# Appendix: Quadratic sum rule for zeta constants and inertia derivatives

The Coriolis zeta constants and the first derivatives of the inertia tensor are built from the same normal-mode vectors. Completeness of these vectors ties the two sets together by a quadratic sum rule. The rule is derived below for a general molecule and then solved in closed form for three nuclei on a line, with the masses of N, N and O.

## 1. Conventions

Nucleus $i$ has mass $m_i$ and reference position $\mathbf r_i$. The origin is the centre of mass of the reference configuration, and the axes $\alpha=x,y,z$ with unit vectors $\mathbf e_\alpha$ are its principal axes, with moments of inertia $I_\alpha$. The displacement $\mathbf d_i$ is expanded in rectilinear normal coordinates $Q_k$,

$$\sqrt{m_i}\,\mathbf d_i=\sum_k \mathbf l_{i,k}\,Q_k,\qquad \sum_i \mathbf l_{i,k}\cdot\mathbf l_{i,l}=\delta_{kl}.$$

The index $k$ runs over all vibrational modes, and each member of a degenerate set counts separately. The modes obey the Eckart conditions

$$\sum_i\sqrt{m_i}\,\mathbf l_{i,k}=0,\qquad \sum_i\sqrt{m_i}\,\mathbf r_i\times\mathbf l_{i,k}=0 .$$

The zeta constants are

$$\zeta^\alpha_{kn}=\sum_i \mathbf e_\alpha\cdot(\mathbf l_{i,k}\times\mathbf l_{i,n})=-\zeta^\alpha_{nk}.$$

The inertia tensor is $I_{\alpha\beta}=\sum_i m_i(r_i'^2\delta_{\alpha\beta}-r'_{i\alpha}r'_{i\beta})$ with $\mathbf r_i'=\mathbf r_i+\mathbf d_i$. Its derivative $a_k^{\alpha\beta}=(\partial I_{\alpha\beta}/\partial Q_k)_0$ contains the symmetric combination $r_{i\alpha}l_{i\beta,k}+r_{i\beta}l_{i\alpha,k}$. By the second Eckart condition both parts have the same sum over $i$, weighted with $\sqrt{m_i}$. Hence

$$a_k^{\alpha\beta}=2\sum_i\sqrt{m_i}\left(\mathbf r_i\cdot\mathbf l_{i,k}\,\delta_{\alpha\beta}-r_{i\alpha}\,l_{i\beta,k}\right).\tag{1}$$

## 2. The general sum rule

The mode vectors do not fill the space of $3N$ mass-weighted displacements. Normalised vectors for translation and rotation complete the basis:

$$\mathbf t_{i,\gamma}=\sqrt{m_i/M}\;\mathbf e_\gamma,\qquad \mathbf R_{i,\gamma}=\sqrt{m_i/I_\gamma}\;\mathbf e_\gamma\times\mathbf r_i,\qquad M=\sum_i m_i .$$

For a linear molecule along $z$ the vector $\mathbf e_z\times\mathbf r_i$ vanishes, so $\gamma$ takes the values $x$ and $y$ in the rotational set.

Let $\mathbf v^\alpha_{i,k}=\mathbf e_\alpha\times\mathbf l_{i,k}$. The triple product gives $\zeta^\alpha_{kn}=\sum_i\mathbf v^\alpha_{i,k}\cdot\mathbf l_{i,n}$, so the zeta constants are the components of $\mathbf v^\alpha_k$ along the vibrational modes. Completeness then gives

$$\sum_n\zeta^\alpha_{kn}\zeta^\beta_{ln}=\langle \mathbf v^\alpha_k,\mathbf v^\beta_l\rangle-\sum_\gamma\langle \mathbf v^\alpha_k,\mathbf t_\gamma\rangle\langle \mathbf t_\gamma,\mathbf v^\beta_l\rangle-\sum_\gamma\langle \mathbf v^\alpha_k,\mathbf R_\gamma\rangle\langle \mathbf R_\gamma,\mathbf v^\beta_l\rangle ,$$

where $\langle\,,\rangle$ sums over nuclei and Cartesian components. The three terms are evaluated in turn.

- **Full overlap.** The identity $(\mathbf e_\alpha\times\mathbf p)\cdot(\mathbf e_\beta\times\mathbf q)=\delta_{\alpha\beta}\,\mathbf p\cdot\mathbf q-q_\alpha p_\beta$ gives $\delta_{\alpha\beta}\delta_{kl}-\sum_i l_{i\beta,k}l_{i\alpha,l}$.
- **Translation.** The overlap contains $\mathbf e_\alpha\times\sum_i\sqrt{m_i}\,\mathbf l_{i,k}$, which is zero by the first Eckart condition.
- **Rotation.** The same identity gives
$$\langle\mathbf v^\alpha_k,\mathbf R_\gamma\rangle=\frac{1}{\sqrt{I_\gamma}}\sum_i\sqrt{m_i}\left(\delta_{\alpha\gamma}\,\mathbf r_i\cdot\mathbf l_{i,k}-r_{i\alpha}l_{i\gamma,k}\right)=\frac{a_k^{\alpha\gamma}}{2\sqrt{I_\gamma}} .$$

The result is

$$\boxed{\;\sum_n\zeta^\alpha_{kn}\zeta^\beta_{ln}=\delta_{\alpha\beta}\delta_{kl}-\sum_i l_{i\beta,k}\,l_{i\alpha,l}-\frac14\sum_\gamma\frac{a_k^{\alpha\gamma}a_l^{\gamma\beta}}{I_\gamma}\;}\tag{2}$$

The part of $\mathbf v^\alpha_k$ that is missing from the vibrational space is its rotational part, and the inertia derivatives measure that part.

## 3. Planar reference configurations

Let the nuclei lie in a plane with normal $c$, and let $k$ and $l$ be in-plane modes. Then $l_{ic,k}=0$, and equation (1) gives $a_k^{c\gamma}=0$ for $\gamma\ne c$. With $\alpha=\beta=c$, equation (2) becomes

$$\sum_n\zeta^c_{kn}\zeta^c_{ln}=\delta_{kl}-\frac{a_k^{cc}a_l^{cc}}{4I_c}.\tag{3}$$

The vector $\mathbf e_c\times\mathbf l_{i,k}$ lies in the plane, so the sum runs over in-plane modes.

A companion relation follows from the dilation vector $\mathbf s_i=\sqrt{m_i/I_c}\,\mathbf r_i$. It has unit length, because $\sum_i m_ir_i^2=I_c$ for a planar configuration. It is orthogonal to the translations by the choice of origin and to the rotations because $\mathbf r_i\cdot(\mathbf e_\gamma\times\mathbf r_i)=0$. It therefore lies in the vibrational space. Equation (1) reads $a_k^{cc}=2\sqrt{I_c}\,\langle\mathbf s,\mathbf l_k\rangle$, and completeness gives

$$\sum_k\left(a_k^{cc}\right)^2=4I_c .\tag{4}$$

Take a bent XY$_2$ molecule with equal Y masses and a potential that is invariant under exchange of the two Y nuclei. Modes 1 and 2 are symmetric and mode 3 is antisymmetric. $I_{cc}$ is unchanged by the exchange, so its first derivative along $Q_3$ vanishes. Equation (3) with $k=l=3$ gives

$$(\zeta^c_{13})^2+(\zeta^c_{23})^2=1 .$$

## 4. The smallest linear model

A diatomic molecule has one vibrational mode, and $\zeta_{kk}=0$ by antisymmetry. Three nuclei on a line form the smallest linear model with a nonzero zeta constant.

The nuclei 1, 2, 3 lie on the $z$ axis at $z_1<z_2<z_3$, with bond lengths $r_1=z_2-z_1$ and $r_2=z_3-z_2$. The centre-of-mass condition gives

$$z_1=-\frac{m_2r_1+m_3(r_1+r_2)}{M},\quad z_2=\frac{m_1r_1-m_3r_2}{M},\quad z_3=\frac{m_1(r_1+r_2)+m_2r_2}{M}.$$

The moment of inertia about $x$ or $y$ is $I=\sum_i m_iz_i^2$.

For displacements along one Cartesian direction, a mass-weighted pattern has three components, one per nucleus. An orthonormal basis is

$$\tau_i=\sqrt{\frac{m_i}{M}},\qquad s_i=\sqrt{\frac{m_i}{I}}\,z_i,\qquad b=\tau\times s ,$$

where the cross product acts on the nuclear index. Explicitly,

$$b=\frac{1}{\sqrt{MI}}\left(\sqrt{m_2m_3}\,r_2,\;-\sqrt{m_1m_3}\,(r_1+r_2),\;\sqrt{m_1m_2}\,r_1\right).$$

The same three patterns play different parts in the two kinds of motion:

| Pattern | Displacement along $x$ or $y$ | Displacement along $z$ |
|---|---|---|
| $\tau$ | translation | translation |
| $s$ | rotation | dilation |
| $b$ | bend | second stretching pattern |

The bend thus has the pattern $b$ for any positive bending force constant. It occurs twice, as mode $2x$ and mode $2y$. The two stretching modes span the plane of $s$ and $b$, so one angle $\theta$ fixes them:

$$l_1=s\cos\theta+b\sin\theta,\qquad l_3=-s\sin\theta+b\cos\theta .\tag{5}$$

With the definition of Section 1, and the short form $\zeta_{k2}\equiv\zeta^y_{k,2x}=\sum_i l_{iz,k}\,l_{ix,2x}$, the zeta constants are

$$\zeta_{12}=\sin\theta,\qquad \zeta_{32}=\cos\theta .\tag{6}$$

The derivatives $a_k\equiv a_k^{xx}=a_k^{yy}=2\sqrt I\,(s\cdot l_k)$ are

$$a_1=2\sqrt I\cos\theta,\qquad a_3=-2\sqrt I\sin\theta .\tag{7}$$

Equations (6) and (7) give at once

$$\zeta_{12}^2+\zeta_{32}^2=1,\qquad a_1^2+a_3^2=4I,\qquad a_1\zeta_{12}+a_3\zeta_{32}=0 .\tag{8}$$

The force field enters through $\theta$ and drops out of all three relations.

## 5. The angle from the force field

Let the stretching potential be $V=\tfrac12f_1(\Delta r_1)^2+\tfrac12f_2(\Delta r_2)^2$ with positive $f_1$ and $f_2$. A unit step along $s$ changes the bonds by $r_1/\sqrt I$ and $r_2/\sqrt I$. With $\kappa=\sqrt{M/(m_1m_2m_3)}$, a unit step along $b$ changes them by $-\kappa m_3z_3/\sqrt I$ and $-\kappa m_1z_1/\sqrt I$. The force-constant matrix in the basis $(s,b)$ therefore has the elements

$$K_{ss}=\frac{f_1r_1^2+f_2r_2^2}{I},\qquad K_{bb}=\frac{\kappa^2\left(f_1m_3^2z_3^2+f_2m_1^2z_1^2\right)}{I},$$

$$K_{sb}=-\frac{\kappa}{I}\left(f_1r_1m_3z_3+f_2r_2m_1z_1\right).$$

Its eigenvalues are the squared angular frequencies

$$\lambda_{1,3}=\frac{K_{ss}+K_{bb}}2\mp\sqrt{\left(\frac{K_{ss}-K_{bb}}2\right)^2+K_{sb}^2}\, .$$

Mode 1 is the stretch of lower frequency and mode 3 that of higher frequency. Writing the matrix in terms of its eigenvectors (5) gives $K_{ss}=\lambda_1\cos^2\theta+\lambda_3\sin^2\theta$ and $K_{sb}=(\lambda_1-\lambda_3)\sin\theta\cos\theta$. For $K_{sb}\neq0$ the sign of $l_1$ is chosen so that $\cos\theta>0$, and then

$$\cos\theta=\sqrt{\frac{\lambda_3-K_{ss}}{\lambda_3-\lambda_1}},\qquad \sin\theta=-\frac{K_{sb}}{(\lambda_3-\lambda_1)\cos\theta}.\tag{9}$$

## 6. Numbers for an N–N–O model

The model places nuclei with the masses of N, N and O in this order on a line. The given masses are $m_1=$ 14.003 amu, $m_2=$ 14.003 amu and $m_3=$ 15.995 amu. The linear shape is assumed, and so are the bond lengths $r_1=$ 1.1 Å and $r_2=$ 1.2 Å and the force constants $f_1=$ 1800 N/m and $f_2=$ 1200 N/m. The individual zeta constants, inertia derivatives and wavenumbers below belong to this model.

The positions are $z_1=$ −1.186 Å, $z_2=$ −0.08615 Å and $z_3=$ 1.114 Å, and the moment of inertia is $I=$ 39.65 amu Å$^2$. The matrix elements are

- $K_{ss}=$ 98.51 N m$^{-1}$ amu$^{-1}$,
- $K_{bb}=$ 319.3 N m$^{-1}$ amu$^{-1}$,
- $K_{sb}=$ −33.93 N m$^{-1}$ amu$^{-1}$.

The harmonic wavenumbers $\sqrt{\lambda_k}/(2\pi c)$ of the stretches are 1259 cm$^{-1}$ for mode 1 and 2346 cm$^{-1}$ for mode 3. Equation (9) gives the mode patterns:

| Nucleus | $s_i$ | $b_i$ | $l_{i,1}$ | $l_{i,3}$ |
|---|---|---|---|---|
| 1 (N) | -0.7049 | 0.4300 | -0.6332 | 0.5299 |
| 2 (N) | -0.0512 | -0.8241 | -0.1730 | -0.8073 |
| 3 (O) | 0.7075 | 0.3688 | 0.7544 | 0.2596 |

The constants that enter the sum rule are:

| Stretch $k$ | $\zeta_{k2}$ | $a_k$ / (amu$^{1/2}$ Å) |
|---|---|---|
| 1 | 0.1485 | 12.45 |
| 3 | 0.9889 | −1.871 |

Mode 1 has the larger inertia derivative in magnitude and the smaller zeta constant. Equation (3) demands this pairing: a stretch that resembles the dilation $s$ has little overlap with the bend pattern $b$.

## 7. Comparison with the general statement

For $\alpha=\beta=y$, equation (2) can be read off element by element. The stretches have no $y$ component, and neither does mode $2x$. The inertia derivatives $a_{2x}^{y\gamma}$ vanish: the diagonal one because $\mathbf r_i$ is perpendicular to the bend, the others by equation (1) and the second Eckart condition. The two sides are:

| $(k,l)$ | Left side | Value | Right side | Value |
|---|---|---|---|---|
| $(1,1)$ | $\zeta_{12}^2$ | 0.02206 | $1-a_1^2/4I$ | 0.02206 |
| $(3,3)$ | $\zeta_{32}^2$ | 0.97794 | $1-a_3^2/4I$ | 0.97794 |
| $(1,3)$ | $\zeta_{12}\zeta_{32}$ | 0.14689 | $-a_1a_3/4I$ | 0.14689 |
| $(2x,2x)$ | $\zeta_{12}^2+\zeta_{32}^2$ | 1.00000 | $1$ | 1 |

The last row is the sum rule for the linear XYZ molecule. Its right side lacks an inertia term because a bend leaves the inertia tensor unchanged to first order.

Two further elements show the second term of equation (2) at work.

- **Axis $z$.** For $\alpha=\beta=z$ and $k=l=2x$ the left side is $(\zeta^z_{2x,2y})^2=1$, and the right side is $1$. For $k=l=1$ the left side is zero, since $\mathbf e_z\times\mathbf l_{i,1}=0$. On the right, $\sum_i l_{iz,1}^2=1$ cancels the leading $1$.
- **Mixed axes.** For $\alpha=y$, $\beta=x$, $k=2x$, $l=2y$ the left side is $\sum_n\zeta^y_{2x,n}\zeta^x_{2y,n}$. The rotated vectors are $-b_i\mathbf e_z$ and $+b_i\mathbf e_z$, and $b$ lies in the span of $l_1$ and $l_3$, so the sum is $-1$. The right side is $-\sum_i l_{ix,2x}l_{iy,2y}=-\sum_i b_i^2=-1$.

## 8. Force fields with a pure dilation mode

The angle $\theta$ distributes a fixed total between the two stretches. One stretch takes all of the zeta constant when $K_{sb}=0$. Since $z_1<0<z_3$, this happens at the positive ratio

$$\frac{f_1}{f_2}=\frac{r_2\,m_1|z_1|}{r_1\,m_3z_3}.\tag{10}$$

The dilation $s$ is then a normal mode with $a^2=4I$ and $\zeta=0$, and the other stretch, with pattern $b$, has $a=0$ and $|\zeta|=1$. For the masses and bond lengths of Section 6 the ratio is 1.017. At this ratio, with $f_2$ kept at its assumed value, the dilation is the lower stretch, mode 1.

The constant $\zeta_{12}$ changes sign at the marked force constant $f_1=$ 1220 N/m, where $\zeta_{32}$ reaches its maximum of 1; away from this point on either side, $|\zeta_{12}|$ grows and $\zeta_{32}$ falls. Both constants are plotted against $f_1$, with $f_2$ fixed at 1200 N/m and the masses and bond lengths of Section 6.

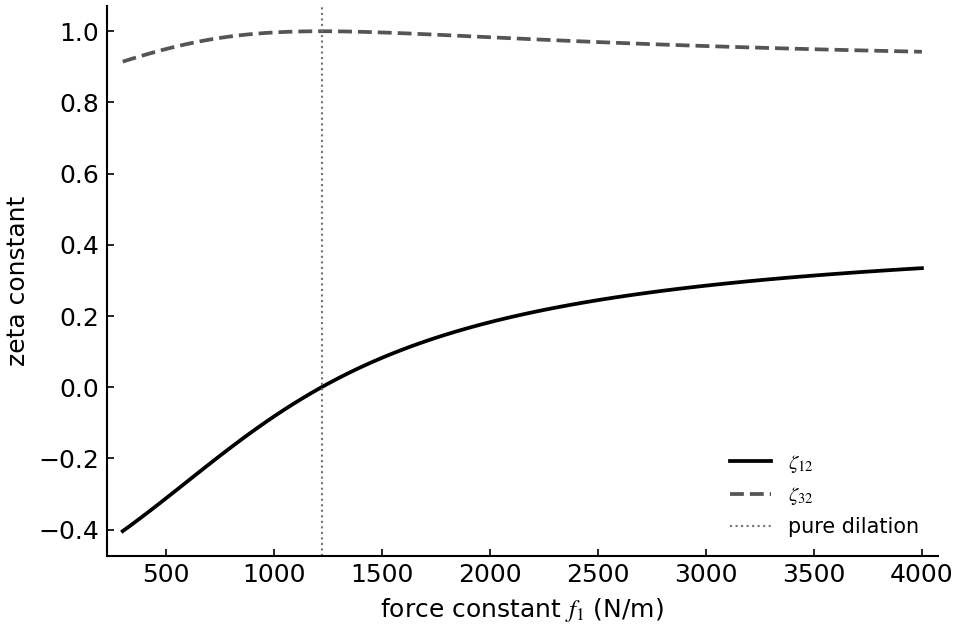

Condition (10) has a direct mechanical reading. In a dilation by the small fraction $\epsilon$, bond 1 pulls nucleus 1 with the force $f_1r_1\epsilon$, and bond 2 pulls nucleus 3 with $f_2r_2\epsilon$. A common squared frequency $\lambda$ requires $f_1r_1=\lambda m_1|z_1|$ and $f_2r_2=\lambda m_3z_3$. Their quotient is equation (10). The force on nucleus 2 then fits as well, because the internal forces sum to zero and $\sum_i m_iz_i=0$.

A symmetric molecule with $m_1=m_3=m$, $r_1=r_2$ and $f_1=f_2=f$ satisfies equation (10) by symmetry. Its matrix is diagonal, with

$$K_{ss}=\frac fm,\qquad K_{bb}=\frac fm\left(1+\frac{2m}{m_2}\right).$$

The lower stretch is the dilation, so $\zeta_{12}=0$ and $|\zeta_{32}|=1$. Unequal end masses, bond lengths or force constants that violate equation (10) turn the pair $(\zeta_{12},\zeta_{32})$ on the unit circle, and the pair $(a_1,a_3)/(2\sqrt I)$ turns with it at a right angle.